TWO-STEP DIFFUSION OF PHOSPHORUS: THE SMITH INTEGRAL

PROBLEM

Phosphorus diffuses in a semiconductor in two steps. In the predeposition, of duration t₁ and diffusivity D₁, it enters through the surface x = 0, where the concentration is held at Cₛ. In the drive-in, of duration t₂ and diffusivity D₂, the surface is sealed.

(a) Find the profile after predeposition and its dose.
(b) Set up the profile after drive-in.
(c) Calculate its slope.
(d) Integrate the slope to obtain the Smith integral

C(x) = (2Cₛ/π) ∫[0, U] exp(−β(1 + z²))/(1 + z²) dz,

U = √(D₁t₁/(D₂t₂)), β = x²/(4(D₁t₁ + D₂t₂)).

(e) Obtain the surface value, the dose and the two limiting profiles.
(f) Evaluate the profile and the junction depth for equal temperatures and equal times.

PREMISES AND CONVENTIONS

1. The solid fills x ≥ 0, and C depends on depth x and time alone. The surface does not move.
2. The flux is J = −D ∂C/∂x. The diffusivity D > 0 depends on temperature alone, and each step is isothermal, so D is constant within a step.
3. Phosphorus is neither created nor removed inside the solid. The solid contains none before predeposition.
4. During predeposition C(0) = Cₛ, where Cₛ is the concentration just inside the solid. During drive-in J(0) = 0.
5. C is bounded and tends to zero as x → ∞.

The symbol ∫[a, b] g dz denotes the integral of g from z = a to z = b. The error function is erf(u) = (2/√π) ∫[0, u] exp(−v²) dv, and erfc(u) = 1 − erf(u). The abbreviations

p = D₁t₁, q = D₂t₂, s = p + q

are used throughout, with p > 0 and q > 0. Each has the dimension of length squared.

Premises 2 and 3 give ∂C/∂t = D ∂²C/∂x². With τ = Dt, measured from the start of the step concerned, this becomes

∂C/∂τ = ∂²C/∂x². (1)

Predeposition runs from τ = 0 to τ = p, and drive-in from τ = 0 to τ = q.

SOLUTION

(a) Predeposition

Try C = Cₛ F(η) with η = x/(2√τ). The chain rule gives

∂C/∂τ = −Cₛ η F′(η)/(2τ), ∂²C/∂x² = Cₛ F″(η)/(4τ).

Equation (1) therefore reduces to

F″ + 2ηF′ = 0.

This is a first-order equation for F′, with solution F′ = K exp(−η²). The surface condition requires F(0) = 1. The initial condition requires F → 0 as η → ∞, because η → ∞ when τ → 0 at fixed x > 0. Since ∫[0, ∞] exp(−η²) dη = √π/2, these two conditions give 1 + K√π/2 = 0, so K = −2/√π and F = erfc(η).

The bounded solution of (1) on the half-line with these data is unique. The profile at the end of predeposition is thus

f(x) = Cₛ erfc(x/(2√p)). (2)

The dose is the number of phosphorus atoms per unit surface area:

Q = ∫[0, ∞] f dx = 2Cₛ√p ∫[0, ∞] erfc(η) dη.

Integration by parts gives

∫[0, ∞] erfc(η) dη = (2/√π) ∫[0, ∞] η exp(−η²) dη = 1/√π,

because η erfc(η) vanishes at both ends. Hence

Q = 2Cₛ√(p/π). (3)

(b) Drive-in as a problem on the whole line

Extend the profile (2) evenly to negative x by setting g(x) = f(|x|). The function g is bounded and continuous, including at x = 0. Let

G(y, τ) = exp(−y²/(4τ))/√(4πτ),

which is the solution of (1) on the whole line for a unit point source at y = 0. Define

C(x, τ) = ∫[−∞, ∞] g(y) G(x − y, τ) dy. (4)

This function meets every drive-in condition:

– It satisfies (1), because G does.
– It tends to f(x) for x ≥ 0 as τ → 0, because g is continuous and bounded.
– It is smooth for τ > 0 and even in x, because g and G are even. Its slope at x = 0 is therefore zero, and so is the flux there.
– It tends to zero as x → ∞, because g does and G has unit integral.

The bounded solution of the sealed half-line problem is unique: its even extension is a bounded solution on the whole line, and that is fixed by its initial values. Equation (4) at τ = q is therefore the required profile.

(c) Slope after drive-in

The slope is easier to evaluate than C itself, since differentiation turns the erfc into a Gaussian. In (4), ∂G(x − y, q)/∂x = −∂G(x − y, q)/∂y. Integrate by parts separately over y < 0 and y > 0. The terms at y = 0 cancel because g is continuous, and those at infinity vanish. This leaves

∂C/∂x = ∫[−∞, ∞] g′(y) G(x − y, q) dy. (5)

From (2), with sgn(y) = 1 for y > 0 and −1 for y < 0,

g′(y) = −sgn(y) (Cₛ/√(πp)) exp(−y²/(4p)).

Inserting this in (5) gives

∂C/∂x = −[Cₛ/(2π√(pq))] ∫[−∞, ∞] sgn(y) exp(−y²/(4p) − (x − y)²/(4q)) dy. (6)

Complete the square in the exponent:

y²/(4p) + (x − y)²/(4q) = x²/(4s) + k²(y − m)²,

k = √(s/(4pq)), m = xp/s. (7)

To verify (7), compare powers of y. The coefficient of y² is 1/(4p) + 1/(4q) = s/(4pq) = k². The coefficient of y is −x/(2q) = −2k²m. The constant term on the right is x²/(4s) + x²p/(4qs) = x²/(4q), as on the left.

The remaining integral follows from v = k(y − m):

∫[−∞, ∞] sgn(y) exp(−k²(y − m)²) dy
= (1/k) { ∫[−km, ∞] exp(−v²) dv − ∫[−∞, −km] exp(−v²) dv }
= (2/k) ∫[0, km] exp(−v²) dv
= (√π/k) erf(km). (8)

The second equality holds because exp(−v²) is even: the parts beyond |v| = km cancel, and the part between −km and km remains.

With √β = x/(2√s) and U = √(p/q), the argument is

km = x√p/(2√(qs)) = U√β.

The prefactor of (6) multiplied by √π/k = 2√(πpq/s) is

[Cₛ/(2π√(pq))] · 2√(πpq/s) = Cₛ/√(πs).

Therefore

∂C/∂x = −(Cₛ/√(πs)) exp(−β) erf(U√β). (9)

At x = 0 the error function vanishes, which confirms the sealed-surface condition.

(d) The Smith integral

Substitute v = z√β in the definition of the error function:

erf(U√β) = (2√β/√π) ∫[0, U] exp(−βz²) dz.

Insert this in (9) and use √β = x/(2√s):

∂C/∂x = −(Cₛx/(πs)) ∫[0, U] exp(−x²(1 + z²)/(4s)) dz. (10)

Since C → 0 as x → ∞, C(x) is minus the integral of the slope from x to ∞. With ξ as the integration variable for depth,

C(x) = (Cₛ/(πs)) ∫[x, ∞] ξ { ∫[0, U] exp(−ξ²(1 + z²)/(4s)) dz } dξ.

The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged. For each z, with w = 1 + z²,

∫[x, ∞] ξ exp(−ξ²w/(4s)) dξ = (2s/w) exp(−x²w/(4s)). (11)

The factors s cancel, and the result is

C(x) = (2Cₛ/π) ∫[0, U] exp(−β(1 + z²))/(1 + z²) dz,

U = √(D₁t₁/(D₂t₂)), β = x²/(4(D₁t₁ + D₂t₂)). (12)

This is the Smith integral. It holds under premises 1 to 5.

(e) Surface value, dose and limits

Surface value. At x = 0, β = 0, and the integrand becomes 1/(1 + z²). Hence

C(0) = (2Cₛ/π) arctan U. (13)

Dose. Integrate (12) over depth first. For fixed z,

∫[0, ∞] exp(−x²(1 + z²)/(4s)) dx = √(πs)/√(1 + z²).

The dose after drive-in is then

(2Cₛ/π)√(πs) ∫[0, U] (1 + z²)^(−3/2) dz = 2Cₛ√(s/π) · U/√(1 + U²).

The last integral follows from d[z/√(1 + z²)]/dz = (1 + z²)^(−3/2). Since 1 + U² = s/q, the ratio U/√(1 + U²) equals √(p/s). The dose is therefore 2Cₛ√(p/π), equal to Q in (3). The sealed drive-in redistributes the phosphorus and conserves its amount.

Vanishing drive-in. Let q → 0 at fixed p and x > 0. Then U → ∞ and β → x²/(4p). Define

I(β) = ∫[0, ∞] exp(−β(1 + z²))/(1 + z²) dz.

Its derivative is

I′(β) = −exp(−β) ∫[0, ∞] exp(−βz²) dz = −(√π/2) exp(−β)/√β.

The function (π/2) erfc(√β) has the same derivative, and both functions vanish as β → ∞. They are equal, so (12) returns Cₛ erfc(x/(2√p)), the predeposition profile (2).

Long drive-in. On 0 ≤ z ≤ U the integrand of (12) decreases with z. It therefore lies between its values at z = U and z = 0. Because β(1 + U²) = x²/(4q), this gives

(2CₛU/π)(q/s) exp(−x²/(4q)) ≤ C(x) ≤ (2CₛU/π) exp(−x²/(4s)). (14)

From (3), 2CₛU/π = Q/√(πq). When p/q → 0 at fixed q and x, s → q and q/s → 1. The ratio of each bound to the Gaussian

[Q/√(πq)] exp(−x²/(4q))

then tends to 1, and so does the ratio of C(x) to it. This Gaussian is the profile of a dose Q placed at a sealed surface.

(f) Equal temperatures and equal times

At equal temperatures premise 2 gives D₁ = D₂ = D. With t₁ = t₂ = t,

p = q = Dt, s = 2Dt, U = 1, β = x²/(8Dt).

Since arctan 1 = π/4, equation (13) gives C(0) = Cₛ/2. The surface concentration is halved, whatever the values of D and t.

The whole profile now has a closed form. Put u = √β = x/(2√(2Dt)). Differentiation gives

d[erf²(u)]/dx = 2 erf(u) · (2/√π) exp(−u²) · 1/(2√s) = (2/√(πs)) exp(−β) erf(√β).

Comparison with (9) at U = 1 shows that

∂C/∂x = −(Cₛ/2) d[erf²(u)]/dx.

Integrating from x to ∞, where C → 0 and erf(u) → 1, gives

C(x) = (Cₛ/2)[1 − erf²(x/(2√(2Dt)))]. (15)

Let the semiconductor contain a uniform acceptor concentration Nₐ that does not change during the two steps. The junction depth xⱼ is defined by C(xⱼ) = Nₐ. For 2Nₐ < Cₛ, equation (15) gives

erf(uⱼ) = √(1 − 2Nₐ/Cₛ), xⱼ = 2√(2Dt) uⱼ. (16)

Before drive-in, equation (2) gives the junction depth

x₀ = 2√(Dt) v₀, erfc(v₀) = Nₐ/Cₛ. (17)

Numerical illustration

Take a model p-type semiconductor with these data:

– duration of each step: t = 3600 s
– acceptor concentration: Nₐ = 10¹⁶ cm⁻³
– assumed phosphorus diffusivity in both steps: D = 10⁻¹⁴ cm²/s
– assumed surface concentration during predeposition: Cₛ = 5 × 10¹⁸ cm⁻³

The results below belong to this model.

Diffusion length: √(Dt) = 60 nm.

Dose from (3): Q = 3.39 × 10¹³ cm⁻².

Surface concentration after drive-in from (13): C(0) = 2.50 × 10¹⁸ cm⁻³.

Equations (2) and (15) give the concentrations at four depths:

Depth (nm) | After predeposition (cm⁻³) | After drive-in (cm⁻³)
0 | 5 × 10¹⁸ | 2.50 × 10¹⁸
100 | 1.19 × 10¹⁸ | 1.61 × 10¹⁸
200 | 9.21 × 10¹⁶ | 4.55 × 10¹⁷
300 | 2.03 × 10¹⁵ | 6.17 × 10¹⁶

Drive-in lowers the concentration at the surface and raises it at the other three depths.

For the junction before drive-in, (17) gives v₀ = 2.185 and

x₀ = 2√(Dt) v₀ = 262 nm.

For the junction after drive-in, (16) gives erf(uⱼ) = 0.99800, so uⱼ = 2.185 and

xⱼ = 2√(2Dt) uⱼ = 371 nm.

The drive-in moves the junction deeper by 109 nm. Direct numerical integration of (12) at x = xⱼ, with U = 1, gives C = 1.00 × 10¹⁶ cm⁻³, which equals the acceptor concentration as required.

The profile after drive-in starts lower at the surface, crosses the predeposition profile once and lies above it from there on, so it meets the acceptor level Nₐ at a greater depth. The curves are equations (2) and (15) on a logarithmic concentration scale, with D = 10⁻¹⁴ cm²/s, t = 3600 s for each step, Cₛ = 5 × 10¹⁸ cm⁻³ and Nₐ = 10¹⁶ cm⁻³.

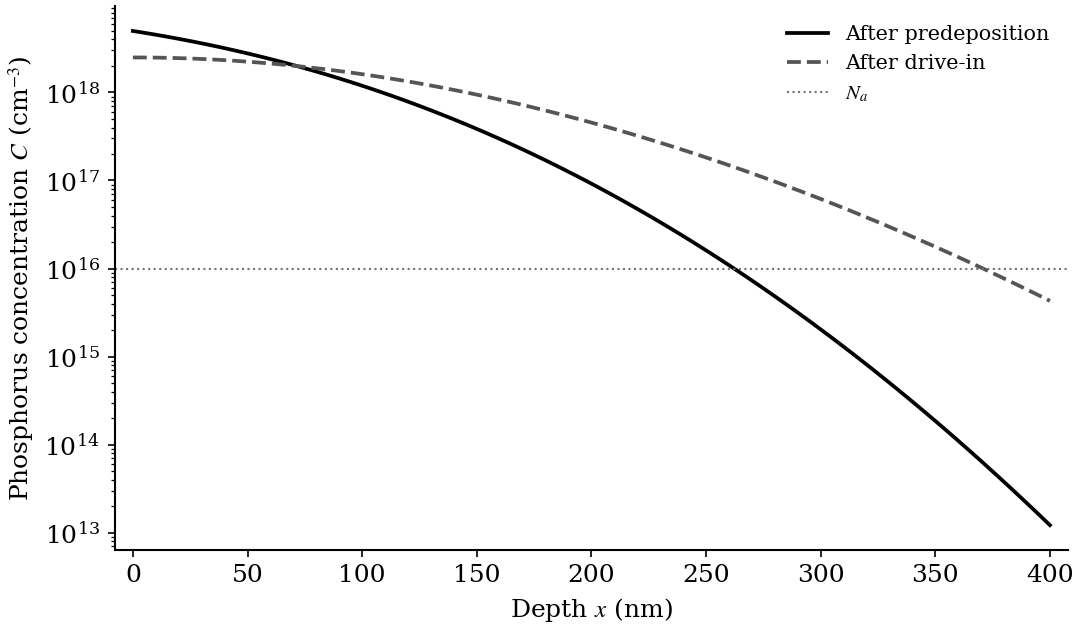

